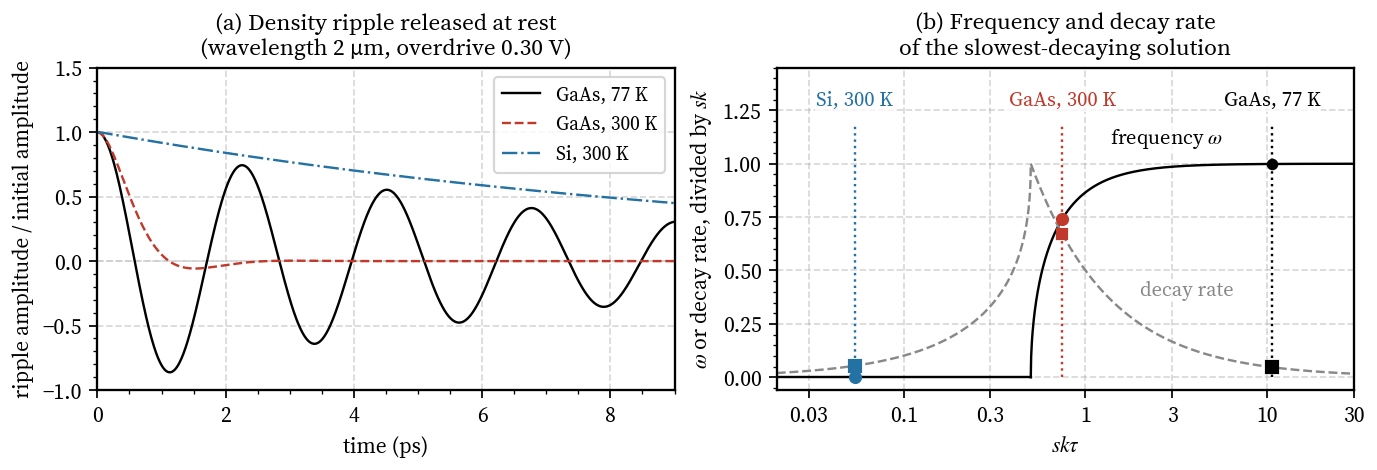

**Exercise**

A thin sheet of electrons lies close beneath a long metal gate, held 0.30 V above threshold (the overdrive $U_0$). The curves come from a linear fluid model with typical material values; friction relaxes the electrons' momentum in a time $\tau$. Small density ripples have wave number $k=2\pi/\lambda$. Without friction they would travel at $s=\sqrt{eU_0/m}$, where $m$ is the effective mass. The mobility is $\mu=e\tau/m$.

1. Use both panels to find the electron mobility in the silicon channel.
2. GaAs at 300 K has a mobility of 7000 cm²/Vs. Stretch its ripple from 2 µm to 20 µm at the same overdrive. Does the ripple still swing through zero, and how long does it take to halve?

**Solution**

**1.** In (b), compare the height of the blue square with its position on the horizontal axis. Do the same where the dashed curve passes $sk\tau=0.1$. Each time the two numbers agree within reading accuracy, so the decay rate $\gamma$ obeys $\gamma/(sk)\approx sk\tau$, or

$$\gamma\approx s^2\tau k^2=\mu U_0k^2 .$$

This is diffusion, with coefficient $\mu U_0$; the mass has cancelled.

In (a), the blue curve reaches one half at about 7.8 ps, so $\gamma=0.693/7.8=0.089$ ps⁻¹. With $k=3.14$ µm⁻¹,

$$\mu U_0=\frac{0.089}{9.87}=0.0090\ \text{µm}^2/\text{ps}=90\ \text{cm}^2/\text{s}.$$

Dividing by 0.30 V gives $\mu\approx300$ cm²/Vs.

**2.** A tenfold wavelength moves the red markers one decade to the left, to $sk\tau\approx0.074$. The solid curve is zero there: the ripple no longer swings, and the diffusion law applies. Scaling from silicon,

$$t_{1/2}\approx7.8\ \text{ps}\times10^2\times\frac{300}{7000}\approx33\ \text{ps}.$$

A 20 µm ripple in the silicon channel would need about 780 ps. Left of the dashed peak, higher mobility erases a ripple faster, because charge flows back more easily. Right of the peak, inertia carries the charge past balance, and higher mobility makes the ripple last longer.